# Electro-optic effect at anisotropic and saddle critical points

## Statement

Near a critical point of energy $E_g$ let the interband energy be quadratic in its principal axes,

$$E_{cv}(\mathbf k)=E_g+\frac{\hbar^2}{2}\sum_{i=1}^{3}\frac{k_i^2}{\mu_i},$$

where each reduced mass $\mu_i$ may be positive or negative. The point is of type $M_r$ if $r$ of the masses are negative. A uniform static field of strength $F_0$ points along the unit vector $\mathbf n$.

**Premises.** The quadratic form is extended to all $\mathbf k$. The optical matrix element is independent of $\mathbf k$ and of the field. Coulomb interaction and lifetime broadening are left out. Then $\varepsilon_2(E)=(C/E^2)\,J(E)$, where $E$ is the photon energy, $C$ is a constant and $J$ is the joint density of states per volume, energy and spin.

**Definitions** (SI units, $e>0$, real cube root, $H$ the unit step):

$$\frac1{\mu_F}=\sum_i\frac{n_i^2}{\mu_i},\qquad (\hbar\theta)^3=\frac{e^2F_0^2\hbar^2}{2\mu_F},\qquad x=\frac{E_g-E}{|\hbar\theta|},\qquad B=\frac{\sqrt{|\mu_1\mu_2\mu_3|}}{\sqrt2\,\pi^2\hbar^3},$$

$$F(x)=\pi\left[\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x)\right]-\sqrt{-x}\,H(-x),$$

$$G(x)=\pi\left[\mathrm{Ai}'(x)\mathrm{Bi}'(x)-x\,\mathrm{Ai}(x)\mathrm{Bi}(x)\right]+\sqrt{x}\,H(x).$$

**Result.** The field changes $\varepsilon_2$ by

$$\Delta\varepsilon_2(E)=\frac{C}{E^2}\,B\sqrt{|\hbar\theta|}\;S(x),$$

| Type | $S$ for $\mu_F>0$ | $S$ for $\mu_F<0$ |
|---|---|---|
| $M_0$ | $F(x)$ | does not occur |
| $M_1$ | $G(x)$ | $-F(-x)$ |
| $M_2$ | $-F(x)$ | $G(-x)$ |
| $M_3$ | does not occur | $F(-x)$ |

The direction of the field enters through $\mu_F$ alone, while the three masses together set the amplitude $B$. At a saddle point the directions with $1/\mu_F=0$ form a cone, and on it $\Delta\varepsilon_2=0$.

The problems below prove this and apply it to the $E_1$ points of Ge.

## Problem 1. The joint density of states in a field

Write $J(E)$ in the field as an integral over time, for a general $E_{cv}(\mathbf k)$.

**Solution.** Let $\mathbf r$ be the electron position minus the hole position. The relative motion has the Hamiltonian

$$\mathcal H=E_{cv}(-i\nabla)+eF_0\,\mathbf n\cdot\mathbf r .$$

With a constant matrix element, light creates the pair at $\mathbf r=0$, so

$$J(E)=\langle \mathbf r{=}0|\,\delta(E-\mathcal H)\,|\mathbf r{=}0\rangle=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}dt\;e^{iEt/\hbar}\,\langle 0|e^{-i\mathcal Ht/\hbar}|0\rangle .$$

In $\mathbf k$ space $\mathbf r=i\nabla_{\mathbf k}$, and the state $|\mathbf r{=}0\rangle$ has the same amplitude at every $\mathbf k$. The Schrödinger equation

$$i\hbar\,\partial_t\psi=E_{cv}(\mathbf k)\psi+ieF_0\,\mathbf n\cdot\nabla_{\mathbf k}\psi,\qquad \psi(\mathbf k,0)=1,$$

is solved by

$$\psi(\mathbf k,t)=\exp\left[-\frac i\hbar\int_0^t E_{cv}\!\left(\mathbf k+\frac{eF_0\mathbf n\,s}{\hbar}\right)ds\right].$$

Projection on $\mathbf r=0$ integrates over $\mathbf k$. Shifting $\mathbf k$ by $-eF_0\mathbf n\,t/2\hbar$ makes the time interval symmetric:

$$J(E)=\frac1{2\pi\hbar}\int dt\,e^{iEt/\hbar}\int\frac{d^3k}{(2\pi)^3}\exp\left[-\frac i\hbar\int_{-t/2}^{t/2}E_{cv}\!\left(\mathbf k+\frac{eF_0\mathbf n\,s}{\hbar}\right)ds\right].$$

## Problem 2. The mass along the field

Evaluate the phase for the quadratic $E_{cv}$.

**Solution.** The terms linear in $s$ cancel over the symmetric interval. The quadratic terms use $\int_{-t/2}^{t/2}s^2ds=t^3/12$. Hence

$$\int_{-t/2}^{t/2}E_{cv}\,ds=E_{cv}(\mathbf k)\,t+\frac{e^2F_0^2t^3}{24}\sum_i\frac{n_i^2}{\mu_i}=E_{cv}(\mathbf k)\,t+\frac{e^2F_0^2t^3}{24\,\mu_F}.$$

Divided by $\hbar$, the field term is $\theta^3t^3/12$. It does not depend on $\mathbf k$, and it has the sign of $\mu_F t$.

## Problem 3. One integral for all critical points

Reduce the change $\Delta J=J(E)-J(E)|_{F_0=0}$ to a single dimensionless integral.

**Solution.** Insert a factor $e^{-\delta k^2}$ and let $\delta\to0^+$. Each $k_i$ integral becomes a Fresnel integral,

$$\int\frac{dk_i}{2\pi}\,e^{-i\hbar k_i^2t/2\mu_i}=\sqrt{\frac{|\mu_i|}{2\pi\hbar|t|}}\;e^{-i(\pi/4)\,\mathrm{sgn}(\mu_it)} .$$

The three phases add up to $-(\pi/4)\,p\,\mathrm{sgn}(t)$ with $p=\sum_i\mathrm{sgn}\,\mu_i=3-2r$ for type $M_r$. Negative times contribute the complex conjugate of positive times. Therefore

$$\Delta J=\frac{\sqrt{|\mu_1\mu_2\mu_3|}}{\pi\hbar}\,\mathrm{Re}\int_0^\infty\frac{dt}{(2\pi\hbar t)^{3/2}}\,e^{-i\pi p/4}\,e^{i(E-E_g)t/\hbar}\left(e^{-i\theta^3t^3/12}-1\right).$$

The bracket vanishes as $t^3$ at small $t$, and the factor $t^{-3/2}$ secures convergence at large $t$, so the integral converges absolutely. With $\tau=|\theta|t$ and $\sigma=\mathrm{sgn}\,\mu_F$,

$$\Delta J=\frac{B\sqrt{|\hbar\theta|}}{2\sqrt\pi}\,\mathrm{Re}\left[e^{-i\pi p/4}I_\sigma(x)\right],\qquad I_\sigma(x)=\int_0^\infty\frac{d\tau}{\tau^{3/2}}\,e^{-ix\tau}\left(e^{-i\sigma\tau^3/12}-1\right).$$

Complex conjugation gives $I_-(x)=I_+(-x)^*$, so $I_+$ suffices.

## Problem 4. The integral in Airy functions

Show that $Z(x)=e^{-3i\pi/4}I_+(x)=2\sqrt\pi\,[F(x)-iG(x)]$.

**Solution.** *Step 1: an Airy product.* Consider

$$P(x)=\int_0^\infty\frac{d\tau}{\sqrt\tau}\,e^{i(\tau^3/12+x\tau+\pi/4)}=2e^{i\pi/3}\int_0^\infty dq\,\exp\left(-\frac{q^6}{12}+ixq^2e^{i\pi/6}\right),$$

where the second form follows from rotating the path to $\tau=q^2e^{i\pi/6}$. On the rotated path derivatives may be taken under the integral. The integrand of $P'''-4xP'-2P$ is the derivative of $-4\sqrt\tau\,e^{i(\tau^3/12+x\tau+\pi/4)}$, which vanishes at both ends. Hence $P'''=4xP'+2P$, whose solutions are spanned by $\mathrm{Ai}^2$, $\mathrm{Ai}\,\mathrm{Bi}$ and $\mathrm{Bi}^2$.

For $x\to+\infty$ the substitution $q=v/\sqrt x$ gives $\sqrt x\,P\to i\sqrt\pi$. This excludes $\mathrm{Bi}^2$. Since $\mathrm{Ai}\,\mathrm{Bi}\to1/(2\pi\sqrt x)$, the coefficient of $\mathrm{Ai}\,\mathrm{Bi}$ is $2i\pi^{3/2}$. At $x=0$,

$$P(0)=\frac{12^{1/6}}3\,\Gamma\!\left(\tfrac16\right)e^{i\pi/3}=4\pi^{3/2}\mathrm{Ai}^2(0)\,e^{i\pi/3}.$$

With $\mathrm{Bi}(0)=\sqrt3\,\mathrm{Ai}(0)$ the coefficient of $\mathrm{Ai}^2$ is $2\pi^{3/2}$. So

$$P(x)=2\pi^{3/2}\left[\mathrm{Ai}^2(x)+i\,\mathrm{Ai}(x)\mathrm{Bi}(x)\right].$$

*Step 2: the derivative of $Z$.* For $x\ne0$,

$$Z'(x)=-P(x)^*+e^{-i\pi/4}\int_0^\infty\frac{d\tau}{\sqrt\tau}\,e^{-ix\tau}=-P(x)^*+\sqrt{\frac{\pi}{|x|}}\,\left[H(-x)-iH(x)\right].$$

The Airy equation $y''=xy$ gives

$$\frac{d}{dx}\left[\mathrm{Ai}'^2-x\mathrm{Ai}^2\right]=-\mathrm{Ai}^2,\qquad \frac{d}{dx}\left[\mathrm{Ai}'\mathrm{Bi}'-x\mathrm{Ai}\,\mathrm{Bi}\right]=-\mathrm{Ai}\,\mathrm{Bi}.$$

Comparison with the definitions of $F$ and $G$ yields $Z'=2\sqrt\pi\,(F'-iG')$.

*Step 3: the constant.* $Z$, $F$ and $G$ are continuous at $x=0$. For $x\to+\infty$, $Z\to0$ by the Riemann–Lebesgue lemma, and $F,G\to0$ by the asymptotic forms of the Airy functions. The integration constant is therefore zero.

## Problem 5. Line shapes and the cone

Derive the table of the Statement and the behaviour at $1/\mu_F\to0$.

**Solution.** For $M_0$, $p=3$ and $\sigma=+1$, so $\mathrm{Re}\,Z(x)=2\sqrt\pi\,F(x)$ and $S=F(x)$.

For $M_1$, $p=1$.

- If $\mu_F>0$, then $e^{-i\pi/4}I_+(x)=iZ(x)$. Its real part is $2\sqrt\pi\,G(x)$, so $S=G(x)$.
- If $\mu_F<0$, then $\mathrm{Re}[e^{-i\pi/4}I_+(-x)^*]=\mathrm{Re}[e^{i\pi/4}I_+(-x)]=-\mathrm{Re}\,Z(-x)$, so $S=-F(-x)$ with $-x=(E-E_g)/|\hbar\theta|$.

For $M_2$, $p=-1$.

- If $\mu_F>0$, then $e^{i\pi/4}I_+(x)=-Z(x)$ and $S=-F(x)$.
- If $\mu_F<0$, then $\mathrm{Re}[e^{i\pi/4}I_+(-x)^*]=\mathrm{Re}[iZ(-x)]$ and $S=G(-x)$.

For $M_3$, $p=-3$ and $\sigma=-1$, so $\mathrm{Re}[e^{3i\pi/4}I_+(-x)^*]=\mathrm{Re}\,Z(-x)$ and $S=F(-x)$.

On the cone $1/\mu_F=0$ the field term in the phase of Problem 2 is zero, hence $\Delta J=0$. The approach to the cone is continuous, because

$$|\Delta J|\le\frac{B\sqrt{|\hbar\theta|}}{2\sqrt\pi}\int_0^\infty\frac{d\tau}{\tau^{3/2}}\left|e^{-i\tau^3/12}-1\right|,$$

which tends to zero with $\theta$ at every $E$.

## Problem 6. Eight saddle points on the ⟨111⟩ axes

A cubic crystal has eight equivalent $M_1$ points, one on each ⟨111⟩ direction. The mass along the axis is $\mu_L<0$ and the two transverse masses are $\mu_T>0$. Find $\mu_F$ for a field along [110].

**Solution.** Let $\beta$ be the angle between the field and the axis of a point. Then

$$\frac1{\mu_F}=\frac{\sin^2\beta}{\mu_T}-\frac{\cos^2\beta}{|\mu_L|},\qquad \tan^2\beta_c=\frac{\mu_T}{|\mu_L|},$$

where $\beta_c$ is the half-angle of the cone. For $\beta<\beta_c$ the mass $\mu_F$ is negative, and for $\beta_c<\beta\le90^\circ$ it is positive.

For the field along [110] the eight points fall into two groups of four:

- **Group A**, on $\pm[111]$ and $\pm[11\bar1]$: $\cos^2\beta=2/3$ and $\dfrac1{\mu_A}=\dfrac1{3\mu_T}-\dfrac2{3|\mu_L|}$.
- **Group B**, on $\pm[1\bar11]$ and $\pm[\bar111]$: $\cos^2\beta=0$ and $\mu_B=\mu_T$.

Group B has the line shape $G(x)$. Group A has it too if $|\mu_L|>2\mu_T$, shows no effect if $|\mu_L|=2\mu_T$, and follows $-F(-x)$ if $|\mu_L|<2\mu_T$.

## Problem 7. The $E_1$ points of Ge in a [110] field

Model the $E_1$ structure of Ge by eight such $M_1$ points of common energy $E_1$, with assumed masses $\mu_T=$ 0.04 $m_e$ and $|\mu_L|=$ 1 $m_e$. The squared matrix element for a point with unit axis vector $\mathbf a$ is assumed proportional to $w=1-(\hat{\mathbf e}\cdot\mathbf a)^2$, where $\hat{\mathbf e}$ is the light polarisation. A Ge layer free of space charge lies between two wide plane sheets of charge, normal to [110], with $\pm$10¹² elementary charges per cm². Light travels along [110]. Find $\Delta\varepsilon_2$ for $\hat{\mathbf e}\parallel[001]$ and $\hat{\mathbf e}\parallel[1\bar10]$.

**Solution.** *Field.* With the static dielectric constant $\varepsilon_r=$ 16.2 at 300 K (compiled value, Ioffe Institute), Gauss's law gives

$$F_0=\frac{eN_s}{\varepsilon_0\varepsilon_r},$$

which is 1.12 × 10⁵ V/cm.

*Masses and energies.* The cone has the half-angle $\beta_c=$ 11.3°. The axes of group A stand at 35.3° to the field, outside the cone, so all eight points have $\mu_F>0$ and the shape $G$.

| Group | $\mu_F/m_e$ | $\hbar\theta$ (meV) |
|---|---|---|
| A | 0.130 | 33.2 |
| B | 0.0400 | 49.2 |

The ratio of the two energies does not depend on the field:

$$\rho=\frac{\theta_A}{\theta_B}=\left(\frac13-\frac{2\mu_T}{3|\mu_L|}\right)^{1/3},$$

here 0.674.

*Polarisation weights.* For $\hat{\mathbf e}\parallel[001]$ every point has $w=2/3$. For $\hat{\mathbf e}\parallel[1\bar10]$ group A has $w=1$ and group B has $w=1/3$. The eight weights sum to $16/3$ in both cases, so the two polarisations give the same $\varepsilon_2$ without a field.

*Sum over the points.* Let $x=(E_1-E)/\hbar\theta_B$, and let $C_0$ be the constant $C$ of a point with $w=1$. Then

$$\Delta\varepsilon_2=\frac{C_0}{E^2}B\sqrt{\hbar\theta_B}\;\Sigma(x),\qquad B=\frac{\mu_T\sqrt{|\mu_L|}}{\sqrt2\,\pi^2\hbar^3},$$

$$\Sigma_{[001]}=\frac83\left[\sqrt\rho\,G\!\left(\frac x\rho\right)+G(x)\right],\qquad \Sigma_{[1\bar10]}=4\sqrt\rho\,G\!\left(\frac x\rho\right)+\frac43G(x).$$

For the evaluation, $\mathrm{Bi}'$ follows from the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\mathrm{Bi}=1/\pi$. With the energy step $d=$ 20 meV the model gives

| $E$ | $\Sigma_{[001]}$ | $\Sigma_{[1\bar10]}$ |
|---|---|---|
| $E_1-2d$ | 0.0965 | 0.0861 |
| $E_1-d$ | 0.0418 | 0.0601 |
| $E_1$ | −1.77 | −1.68 |
| $E_1+d$ | −0.220 | −0.0757 |
| $E_1+2d$ | 0.659 | 0.703 |

At $E=E_1$ the field lowers $\varepsilon_2$ in both polarisations. The difference between them is

$$\Sigma_{[1\bar10]}-\Sigma_{[001]}=\frac43\left[\sqrt\rho\,G\!\left(\frac x\rho\right)-G(x)\right].$$

It arises because the field makes different angles with the two groups of axes, and it would vanish for $\rho=1$.

The two polarisations are compared by the difference $\Sigma_{[1\bar10]}-\Sigma_{[001]}$, plotted against $(E-E_1)/\hbar\theta_B=-x$ for the masses $\mu_T=$ 0.04 $m_e$ and $|\mu_L|=$ 1 $m_e$, which fix $\rho=$ 0.674. Well below $E_1$ the difference is small. Above $E_1$ it oscillates and changes sign repeatedly, so which polarisation has the larger $\Delta\varepsilon_2$ depends on the photon energy.

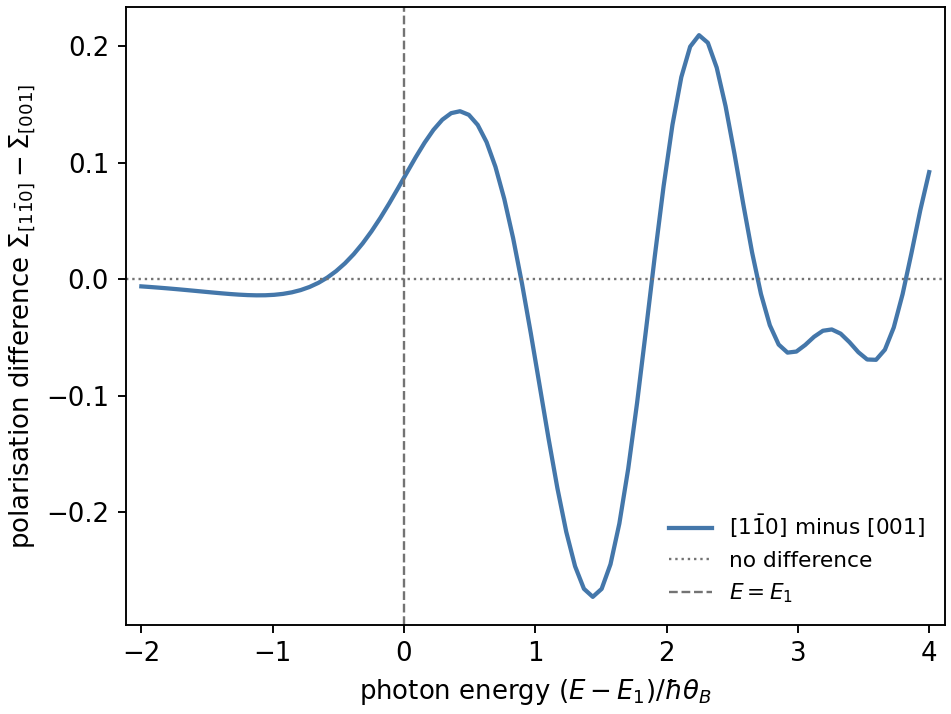

*Turning the field to [111].* The pair of points on $\pm[111]$ then has $\beta=0$, inside the cone, and $\mu_F=\mu_L<0$. Its shape changes from $G$ to $-F((E-E_1)/|\hbar\theta|)$, with $|\hbar\theta|=$ 16.8 meV at the same field strength. The other six points have $\cos^2\beta=1/9$, lie outside the cone and keep the shape $G$.